# Staircase-limited optimum of the layer count

In the three-dimensional memory array considered here, every word-line layer has its own contact pad on a staircase that grows with the number of layers. In a plane of fixed length, added layers bring new cells, but each new row of stairs takes length away from all the layers already there. The capacity therefore has a maximum as a function of the layer count. This page derives that maximum for a plane split into two halves that share a central staircase, and compares it with a plane that has stairs at both ends.

## 1. Premises and notation

The word lines run along $x$, the blocks lie side by side along $y$, and the layers are stacked along $z$. Layers are numbered from the top down, $k=0,1,\dots,N-1$.

1. **Fixed length.** Cells and treads share a length $L$ along $x$. Strips whose length does not depend on $N$, such as borders and the far wall of a stair pit, have already been subtracted from the plane length.
2. **Full strings.** Every memory string crosses all $N$ layers, and every layer stores data. Where any layer has been cut away, there are no cells.
3. **Fixed cell density.** One layer holds $c$ bits per unit length along $x$, summed over the width of the plane. Neither $c$ nor the width depends on $N$.
4. **Fixed tread.** A contact pad occupies a length $s$ along $x$, independent of $N$.
5. **Lanes.** Within the width of a block, $M$ pads lie side by side. A group of $M$ such pads is called a row, and it occupies the length $s$.
6. **Flights.** A flight is a set of stairs with one pad for each of the $N$ layers. The number of flights along the plane is $\nu$. Stairs at both ends give $\nu=2$; one shared central staircase gives $\nu=1$.
7. **No cells beside the stairs.** The length taken by the stairs is lost over the whole width of every block.

All blocks have the same layout, so a result for the length of one block holds for the plane.

## 2. How one central flight serves two halves

The value $\nu=1$ requires that one pad can drive the same layer in both halves. This has to be shown, because a staircase cuts through layers.

Let the rows be numbered $r=0,1,2,\dots$ from left to right and the lanes $j=0,1,\dots,M-1$. At position $(r,j)$ the uppermost $Mr+j$ layers are removed. The layer exposed there is

$$k=Mr+j .$$

Division of $k$ by $M$ with remainder gives one quotient $r$ and one remainder $j$ for each $k$. Each layer therefore has exactly one pad in the flight.

**Connection to the left half.** Layer $k$ is present at a position $(r',j')$ if it was not removed there, that is, if

$$k\ge Mr'+j' .$$

Stay in the lane $j$ of the pad and go left, so that $r'<r$. Then $Mr'+j<Mr+j=k$, and the layer is present all the way to row 0. There it joins the uncut stack of the left half.

**Connection to the right half.** Now go right, to any row $r'\ge r+1$. In every lane,

$$Mr'+j'\ge M(r+1)>Mr+j=k ,$$

so layer $k$ is missing across all lanes. Unless its pad lies in the last row, the layer cannot reach the right half through the stairs.

The remedy is a bridge: a strip of the block, beside the lanes, in which the stack is left uncut along the whole staircase. Every layer then runs from the left half through the bridge to the right half. One pad drives both halves, and $\nu=1$ is justified.

The bridge uses block width. For a block of width $w$, lanes of width $\ell$ and a bridge of width $u$, the lanes fit if $M\ell+u\le w$. The largest possible number of lanes is

$$M=\left\lfloor\frac{w-u}{\ell}\right\rfloor ,$$

where $\lfloor\cdot\rfloor$ means rounding down.

If each half had its own flight in the centre, there would be two pads per layer and hence $\nu=2$. What saves length is the sharing of the pads. Moving two separate flights from the ends to the centre leaves the total stair length unchanged.

## 3. Stair length and capacity

One row holds at most $M$ pads, so a flight with $N$ pads needs at least $N/M$ rows. The number of rows is an integer, and the layout of section 2 reaches the smallest one allowed:

$$R=\left\lceil\frac{N}{M}\right\rceil ,$$

where $\lceil\cdot\rceil$ means rounding up. The total stair length is

$$\sigma=\nu sR .$$

By premises 2 and 7, the length left for cells is $L-\sigma$ in every layer. This holds for the lower layers too: they extend into the stair region, but by premise 7 there are no cells there. Multiplying by the number of layers and by the density $c$ gives the capacity

$$C(N)=cN\left(L-\nu s\left\lceil\frac NM\right\rceil\right),\qquad \nu s\left\lceil\frac NM\right\rceil<L .$$

If $N$ is a multiple of $M$, the rounding has no effect. With the effective tread per layer

$$t=\frac{\nu s}{M}$$

the capacity becomes

$$C(N)=cN(L-tN).$$

For stairs at both ends and one lane, $t=2s$ and $C=cN(L-2Ns)$. Folding the stairs into $M$ lanes replaces $s$ by $s/M$. Sharing one central flight replaces the factor 2 by 1.

## 4. The optimum for a continuous layer count

Treat $N$ first as a continuous variable. Differentiation gives

$$\frac{dC}{dN}=c(L-tN)-ctN=c(L-2tN).$$

The first term is the gain: a new layer brings cells along the length $L-tN$. The second is the loss: each of the $N$ existing layers gives up the length $t$. The derivative is positive below

$$N^*=\frac{L}{2t}=\frac{ML}{2\nu s}$$

and negative above it, so $N^*$ is the maximum.

Completing the square shows the same without calculus and also gives the height of the maximum:

$$C(N)=c\left[\frac{L^2}{4t}-t\left(N-N^*\right)^2\right],\qquad C^*=\frac{cL^2}{4t}=\frac{cML^2}{4\nu s}.$$

At the maximum the stairs occupy

$$\sigma^*=tN^*=\frac L2 .$$

The stairs take half of the length, whatever the tread, the number of lanes or the number of flights. Those three quantities determine how many layers are reached when the half is used up.

| Layout | $t$ | $N^*$ | $C^*$ |
|---|---|---|---|
| both ends, one lane | $2s$ | $L/(4s)$ | $cL^2/(8s)$ |
| both ends, $M$ lanes | $2s/M$ | $ML/(4s)$ | $cML^2/(8s)$ |
| shared centre, one lane | $s$ | $L/(2s)$ | $cL^2/(4s)$ |
| shared centre, $M$ lanes | $s/M$ | $ML/(2s)$ | $cML^2/(4s)$ |

At equal $L$, $s$ and $M$, the shared staircase doubles both the optimal layer count and the maximum capacity.

## 5. Capacity away from the optimum

Division of the completed square by $C^*$ gives

$$\frac{C(N)}{C^*}=1-\left(1-\frac{N}{N^*}\right)^2 .$$

With half the optimal number of layers, the plane holds $1-\tfrac14=\tfrac34$ of the maximum capacity. The second half of the layers adds the remaining quarter.

The same relation can be written with the stair share $\varphi=\sigma/L=tN/L$. Since $N/N^*=2\varphi$,

$$\frac{C}{C^*}=1-(1-2\varphi)^2=4\varphi(1-\varphi).$$

**Gain from sharing at a fixed layer count.** Let $N$ be a multiple of $M$. Two flights leave the length $L-2sN/M$, and one shared flight leaves $L-sN/M$. The ratio of the capacities is

$$G=\frac{L-sN/M}{L-2sN/M},\qquad \frac{2sN}{M}<L .$$

At the optimum of the two-flight layout, $N=ML/(4s)$, this is $G=(3/4)/(1/2)=3/2$. Going on to the optimum of the shared layout multiplies the capacity by another $1/(3/4)=4/3$. The product is the factor 2 found in section 4.

**Position of the shared staircase.** Let the staircase divide the cell length into $A_1$ and $A_2$, with $A_1+A_2=L-\sigma$. The capacity contains the sum alone, so the position of the staircase does not change it. The longer part, however, cannot be shorter than the mean $(L-\sigma)/2$. It reaches this lower bound for $A_1=A_2$, which is the central position. A central staircase therefore gives the shortest possible distance from the stair edge to the farthest cell, measured along the cell region. At the optimum this distance is $L/4$.

## 6. The optimum for whole layers and whole rows

A real layer count is an integer, and a row that has been started costs its full length. Both facts are contained in the formula with $\lceil N/M\rceil$, which can be maximised in two steps.

**Step 1: fill the row.** Keep the number of rows $R$ fixed, with $\nu sR<L$. The allowed layer counts are $M(R-1)+1,\dots,MR$. The bracket in $C(N)$ is the same positive number for all of them, so $C$ grows in proportion to $N$. The best choice is the full row, $N=MR$.

**Step 2: choose the number of rows.** For full rows,

$$C_R=cMR(L-\nu sR).$$

With the abbreviation $\rho=L/(2\nu s)$, completing the square gives

$$C_R=cM\nu s\left[\rho^2-(R-\rho)^2\right].$$

This is largest for the integer $R$ closest to $\rho$. If $\rho$ lies midway between two integers, both give the same capacity. Since at least one row must leave room for cells, $L>\nu s$ and hence $\rho>\tfrac12$, so the closest integer can be taken as at least 1. With halves rounded up, the optimum is

$$R_{\rm opt}=\left\lfloor\frac{L}{2\nu s}+\frac12\right\rfloor,\qquad N_{\rm opt}=MR_{\rm opt}.$$

The difference between neighbouring row counts confirms this:

$$C_{R+1}-C_R=cM\left[L-\nu s(2R+1)\right].$$

A further row pays as long as $R<\rho-\tfrac12$.

**Cost of the rounding.** The closest integer differs from $\rho$ by at most $\tfrac12$. Relative to the continuous maximum $C^*=cM\nu s\rho^2$, the loss is

$$\frac{C^*-C_{R_{\rm opt}}}{C^*}=\frac{(R_{\rm opt}-\rho)^2}{\rho^2}\le\frac{1}{4\rho^2}.$$

The stair share becomes $R_{\rm opt}/(2\rho)$, which differs from one half by at most $1/(4\rho)$.

## 7. Which premises produce the one half

Two changes of the premises show where the value one half comes from. In both, $N$ is again continuous.

**Stair length as a power of the layer count.** Replace $\sigma=tN$ by $\sigma=\kappa N^p$ with $\kappa>0$ and $p>0$. Then

$$\frac{d}{dN}\left[N(L-\kappa N^p)\right]=L-(p+1)\kappa N^p .$$

The right-hand side falls with $N$ and changes sign once, so its zero is the maximum. There

$$\frac{\sigma}{L}=\frac{\kappa N^p}{L}=\frac{1}{p+1}.$$

The one half belongs to $p=1$, that is, to a fixed tread. If the tread itself grew in proportion to $N$, then $p=2$ and the stairs would take one third at the optimum.

**Layers that store nothing.** Let $d$ of the $N$ layers need a pad but hold no data, for example because they serve as select gates. With $d<L/t$ the capacity is

$$C=c(N-d)(L-tN).$$

This is a parabola that opens downwards, with zeros at $N=d$ and $N=L/t$. Its maximum lies midway between them:

$$N^*=\frac12\left(\frac Lt+d\right),\qquad \frac{\sigma^*}{L}=\frac12+\frac{td}{2L}.$$

The optimum moves up by $d/2$ layers, and the stairs take more than half. For $d=0$ the earlier result returns.

## 8. Numerical illustration: two halves with a shared central staircase

The model plane has a length of 2.6 mm and is split into two equal halves. Its blocks are 4 µm wide. The following values are assumed:

- strips that do not depend on the layer count: 20 µm in total
- tread: $s=$ 0.55 µm
- lane width: $\ell=$ 0.8 µm
- bridge width: $u=$ 0.6 µm

**Lanes.** The ratio $(w-u)/\ell$ is 4.25. Rounding down gives $M=$ 4 lanes.

**Length.** Cells and treads share $L=$ 2580 µm.

**Rows and layers.** For the shared staircase, $\nu=1$ and $\rho=L/(2s)=$ 2345.45. The closest integer is $R_{\rm opt}=$ 2345, so $N_{\rm opt}=MR_{\rm opt}=$ 9380 layers.

The table compares this optimum with a plan for 400 layers in the same plane, and with the optimum for stairs at both ends. The last layout is given the same $L$, $s$ and $M$. Capacities are relative to the optimum of the shared staircase.

| Case | Layers | Stair length (µm) | Stair share (%) | Cell length (µm) | Relative capacity |
|---|---|---|---|---|---|
| shared centre, plan | 400 | 55.0 | 2.13 | 2525.0 | 0.0835 |
| shared centre, optimum | 9380 | 1289.8 | 49.99 | 1290.2 | 1 |
| both ends, optimum | 4692 | 1290.3 | 50.01 | 1289.7 | 0.5000 |

At the shared optimum each half has a cell length of 645.1 µm. Both optima have a stair share close to one half, and the shared staircase reaches twice the capacity with twice the layers, up to the rounding to whole rows.

The layer count $N$ is varied continuously in the figure, which shows the relative capacity of both layouts for fixed $L=$ 2580 µm, $s=$ 0.55 µm and $M=$ 4. The curve for the shared staircase peaks at twice the layer count and twice the height of the curve for stairs at both ends. Each curve falls to zero where the stairs fill the whole length, and is drawn at zero beyond that point.

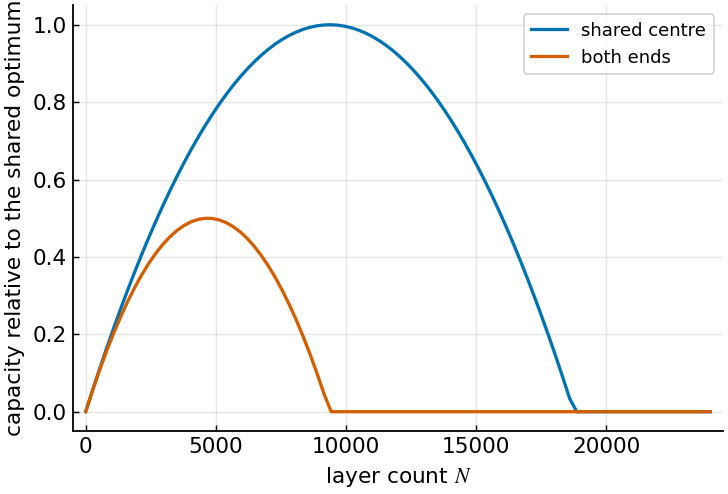

For the plan with 400 layers, one more full row raises the layer count by 1.000 % and the capacity by 0.978 %. The difference is the length that the new row takes from the existing layers. At this layer count, sharing the staircase instead of using two flights raises the capacity by 2.23 %.

With an assumed layer pitch of 40 nm, the stack at the optimum would be 375 µm high. The premises set no limit on the height. In this model, $N_{\rm opt}$ marks the layer count beyond which a further row of stairs costs more cells than its layers add.